# Why does my released silicon beam come out tapered, and is the loss really $2(X-x)/S$?

I have a silicon beam 20 nm thick with a SiGe layer above it and another below it. A halogen plasma removes the SiGe sideways, starting from one edge of the stack, until the recess is 200 nm deep. The beam stays anchored in the part of the stack that has not been opened. The selectivity is $S=$ 80.

A planning note says that the beam loses a thickness $2(X-x)/S$ at distance $x$ from its original edge, that each face slopes by $1/S$, and that the largest loss is $2X/S$. I can follow the units but not the reasoning. Two points bother me:

- Silicon is removed perpendicular to its surface, and that surface is tilted. Shouldn't the tilt change the formula?
- The end face of the beam is exposed as well. Does the place where the loss is "largest" still exist at the end of the process?

Can the formula be derived in more than one way, so that I can see which premises carry it?

---

## Answer

The formula is right to leading order in $1/S$. The taper records exposure time: silicon near the edge is uncovered early and is attacked for most of the process, while silicon deep in the recess is uncovered late.

Both of your objections can be settled exactly. With removal perpendicular to the surface, the total loss from the two faces is

$$\Delta(x)=\frac{2(X-x)}{\sqrt{S^2-1}}=\frac{2(X-x)}{S}\left(1+\frac{1}{2S^2}+\dots\right).$$

The tilt therefore enters at relative order $1/S^2$. The exposed end face moves inward by $X/S$, which lowers the largest loss on surviving silicon by a relative amount of order $1/S$. Below are two derivations, one that follows a single column of the beam and one that asks when each point inside the silicon is first reached.

### Geometry and conventions

Take a cross-section through the beam, with everything uniform along the third direction.

- $x$ is the distance inward from the original edge, and the silicon initially fills $x\ge 0$.
- $u$ is the depth into the silicon, measured from the original upper face. The lower face is at $u=d$.
- $a$ is the current depth of the SiGe recess. It grows from $0$ to its final value $X$.
- $h(x,a)$ is the thickness lost from one face at position $x$ when the recess has reached $a$.
- $S$ is the lateral recess rate of the SiGe divided by the removal rate of silicon perpendicular to its own surface. I take $S>1$ and constant.

The SiGe front is perpendicular to the beam and stands at the same depth in both layers. A point on either original face is thus uncovered when $a=x$.

It pays to use $a$ itself as the clock. While the recess advances by $da$, every exposed silicon surface moves by $da/S$ along its normal. The rates in nanometres per second then drop out. They may even change during the process, provided that they change by the same factor.

### First derivation: the history of one column

**Without the tilt.** Consider a thin column of the beam at position $x$. Until the recess reaches $x$, SiGe covers both ends of the column and nothing is lost. From $a=x$ to $a=X$ each end is exposed. If the removal is counted along the thickness, each end loses

$$h(x,X)=\int_x^X\frac{da}{S}=\frac{X-x}{S}.$$

There are two faces, so the column loses $2(X-x)/S$. Differentiating $h$ with respect to $x$ gives $-1/S$, which is the slope in your note. Setting $x=0$ gives $2X/S$.

**With the tilt.** Now let the surface have the slope $\partial h/\partial x$, and call its tilt angle $\theta$, so that $\tan\theta=|\partial h/\partial x|$. A surface that moves by $dn$ along its normal moves by $dn/\cos\theta$ along the thickness direction. Since $1/\cos\theta=\sqrt{1+\tan^2\theta}$, the loss in an exposed column obeys

$$\frac{\partial h}{\partial a}=\frac{1}{S}\sqrt{1+\left(\frac{\partial h}{\partial x}\right)^2},\qquad h=0\ \text{ at }\ x=a.$$

The second condition says that silicon at the SiGe front has just been uncovered.

Next comes the premise that gives this route its simplicity: every column goes through the same history, with a delay equal to its position. The loss then depends on the elapsed recess $b=a-x$ alone,

$$h(x,a)=g(b),\qquad g(0)=0.$$

With this form $\partial h/\partial a=g'$ and $\partial h/\partial x=-g'$. The equation becomes

$$g'=\frac{1}{S}\sqrt{1+g'^2}.$$

Squaring gives $S^2g'^2=1+g'^2$, hence $(S^2-1)\,g'^2=1$. The loss grows with exposure, so the positive root applies:

$$g'=\frac{1}{\sqrt{S^2-1}}.$$

This is a constant, so the face is straight. Integrating from $g(0)=0$ and setting $a=X$,

$$h(x,X)=\frac{X-x}{\sqrt{S^2-1}}.$$

Twice this is the total loss quoted at the top. The slope also has a neat geometric reading. From $\tan\theta=1/\sqrt{S^2-1}$ it follows that

$$\sin\theta=\frac{1}{S}.$$

So $1/S$ is the sine of the taper angle, and your note uses it as the tangent. The two agree to leading order in $1/S$.

**The end face.** The end face is exposed from the start. Treated as a plane that moves along its own normal, it stands at $x=X/S$ when the recess is complete. The tapered faces of the surviving beam begin there.

### Second derivation: the earliest arrival

This route uses no differential equation for the profile and does not suppose that the columns have equal histories. It asks a different question: at which value of the clock $a$ is a given point inside the silicon removed?

If silicon is removed at the same rate in every direction, Huygens' construction applies. Attack starts at a surface point $Q$ when $Q$ is uncovered, and it spreads from there by a distance $1/S$ per unit of $a$. Covering the distance $|PQ|$ therefore takes $S|PQ|$ on the clock. A point $P$ is removed at the smallest value, over all surface points $Q$, of

$$(\text{clock value at which } Q \text{ is uncovered})+S\,|PQ|.$$

The original cross-section of the silicon is convex, so the straight segment from $Q$ to $P$ lies within it, and no path is shorter.

**Arrival from the upper face.** A point on this face at position $s\ge 0$ is uncovered at $a=s$. For $P=(x,u)$ we have to minimise

$$f(s)=s+S\sqrt{(x-s)^2+u^2}.$$

This function is convex in $s$, so a stationary point is its minimum. Setting the derivative to zero,

$$1-\frac{S(x-s)}{\sqrt{(x-s)^2+u^2}}=0
\quad\Longrightarrow\quad
\frac{x-s}{\sqrt{(x-s)^2+u^2}}=\frac1S.$$

The fastest path is thus inclined to the thickness direction by an angle whose sine is $1/S$. Solving for the starting point,

$$x-s=\frac{u}{\sqrt{S^2-1}},\qquad
\sqrt{(x-s)^2+u^2}=\frac{S\,u}{\sqrt{S^2-1}}.$$

Insert both into $f$:

$$f_{\min}=x-\frac{u}{\sqrt{S^2-1}}+\frac{S^2u}{\sqrt{S^2-1}}
=x+u\sqrt{S^2-1}.$$

At $u=0$ this equals $x$. Silicon at the original face is thus not removed before the SiGe front uncovers it, and the attack does not run ahead beneath the SiGe.

**Arrival from the end face.** The end face is uncovered at $a=0$. Its nearest point to $P$ is at distance $x$, so the arrival value is $Sx$.

**Starting points outside the beam.** The stationary point lies on the real face if $s\ge 0$, that is, if $x\ge u/\sqrt{S^2-1}$. For smaller $x$ the best allowed start on the upper face is the corner $s=0$, with the arrival value $S\sqrt{x^2+u^2}$. This is at least $Sx$, so the end face gets there no later and decides the matter.

**What survives.** When the recess reaches $X$, the surviving points are those whose arrival values all exceed $X$. The end face requires

$$x>\frac{X}{S},$$

and the upper face requires

$$x+u\sqrt{S^2-1}>X
\quad\Longleftrightarrow\quad
u>\frac{X-x}{\sqrt{S^2-1}}.$$

The second condition adds nothing false in the corner region. There $u>x\sqrt{S^2-1}$, and with $x>X/S$ this gives

$$x+u\sqrt{S^2-1}>x+x(S^2-1)=S^2x>SX>X,$$

so the condition is met automatically.

The lower face gives the same condition with $u$ replaced by $d-u$. The surviving silicon at position $x$ thus lies in

$$\frac{X-x}{\sqrt{S^2-1}}<u<d-\frac{X-x}{\sqrt{S^2-1}},\qquad \frac{X}{S}<x<X.$$

Its thickness is $d-2(X-x)/\sqrt{S^2-1}$. The loss agrees with the first derivation, and this time the straight face and the flat end are results.

### Where the loss is largest

The loss falls linearly with $x$, so it is largest at the outermost surviving silicon, $x=X/S$. There

$$\Delta_{\max}=\frac{2(X-X/S)}{\sqrt{S^2-1}}
=\frac{2X}{S}\sqrt{\frac{S-1}{S+1}}
=\frac{2X}{S}\left(1-\frac1S+\dots\right).$$

This answers your second objection. The value $2X/S$ is the leading-order maximum. It belongs to the original edge, and with an exposed end face the silicon at that position has been removed.

If an inert cap covers the end face, the sources on that face disappear. The points at $x=0$ are then reached first from the corners, at the clock value $Su$ for the upper face. At $a=X$ the loss there is exactly $X/S$ per face, so **with a capped end the largest loss is exactly $2X/S$**.

### What each route assumes

Both routes share these premises:

1. $S$ is constant during the process and greater than 1.
2. At any moment the silicon rate is the same at every exposed position, however deep in the recess.
3. The SiGe front is perpendicular to the beam and uncovers both faces at the same $x$.
4. The cross-section is uniform along the third direction.
5. Silicon remains between the two faces, for which $d>2X/\sqrt{S^2-1}$ is sufficient.

The thickness of the SiGe layers appears in none of the equations. For given $S$ and $X$, it has no influence on the result under these premises.

**The first route** assumes in addition that all columns have the same history apart from their delay, so that the end of the beam does not disturb the tapered faces. It also treats the end face as a separate moving plane. In return it asks little about direction: the silicon rate enters at the tilt of the tapered face and at the end face. Its short version, without the tilt, further replaces $\sqrt{1+g'^2}$ by 1.

**The second route** assumes that silicon is removed at the same rate in every direction, because the attack may travel along any straight path. It also needs the convex starting shape. In return it proves what the first route supposes: the end does not disturb the surviving tapered faces.

Premise 1 can be relaxed in the short version of the first route. If the selectivity depends on the recess, $S=S(a)$, then

$$h(x,X)=\int_x^X\frac{da}{S(a)},\qquad \frac{\partial h}{\partial x}=-\frac{1}{S(x)}.$$

The local slope then records the selectivity at the moment when the SiGe front passed that position. A constant slope corresponds to a constant $S$.

### Numbers for your beam

With $X=$ 200 nm and $S=$ 80, the leading-order formula gives:

| Position | $x$ (nm) | Total loss (nm) | Thickness left (nm) |
|---|---:|---:|---:|
| original edge (extrapolated) | 0 | 5 | 15 |
| one quarter of the recess | 50 | 3.75 | 16.2 |
| half of the recess | 100 | 2.50 | 17.5 |
| three quarters of the recess | 150 | 1.25 | 18.8 |
| end of the recess | 200 | 0 | 20 |

Each face is tilted by 0.716 degrees, so the two faces enclose an angle of 1.43 degrees.

The exact slope exceeds $1/S$ by a relative amount of 7.8 × 10⁻⁵. The exposed end face moves inward by 2.50 nm, and the largest loss on surviving silicon is 4.94 nm, compared with 5 nm from $2X/S$. For your beam the receding end therefore changes the maximum more than the tilt does.

The thickness left is plotted against $x$ at four stages of the recess $a$, for a beam initially 20 nm thick and $S=$ 80, using the leading-order formula extrapolated to the original edge. As the recess advances, the start of the taper moves inward and the silicon near the edge becomes thinner, while the slope stays the same. Beyond the SiGe front the beam keeps its full thickness.

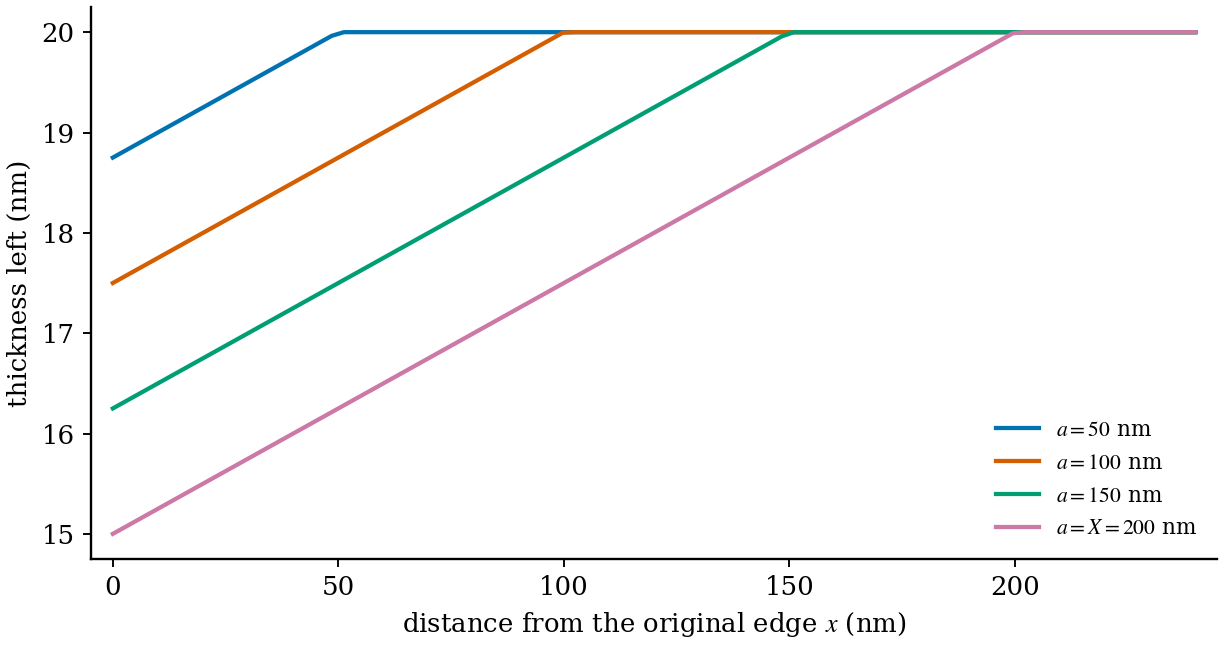

### Two uses of the formula

**Setting a selectivity target.** Suppose that the largest loss may not exceed a budget $\Delta_{\rm b}$. The leading-order result demands

$$S\ge\frac{2X}{\Delta_{\rm b}}.$$

For a budget of 2 nm and the same recess, this means a selectivity of at least 200.

**Opening the stack from both edges.** Let the same length $X$ of SiGe, now with an open edge at each end, be removed by two fronts that meet in the middle. Each front travels $X/2$, and the process stops when they meet. Replace $X$ by $X/2$ in the formula, with $x$ measured from the nearer edge:

$$\Delta(x)=\frac{2(X/2-x)}{S},\qquad \Delta_{\max}=\frac{X}{S}.$$

The slope of each face keeps the magnitude $1/S$, while the largest loss is halved, to 2.50 nm for your numbers. The beam is then thickest in the middle and thins towards both edges.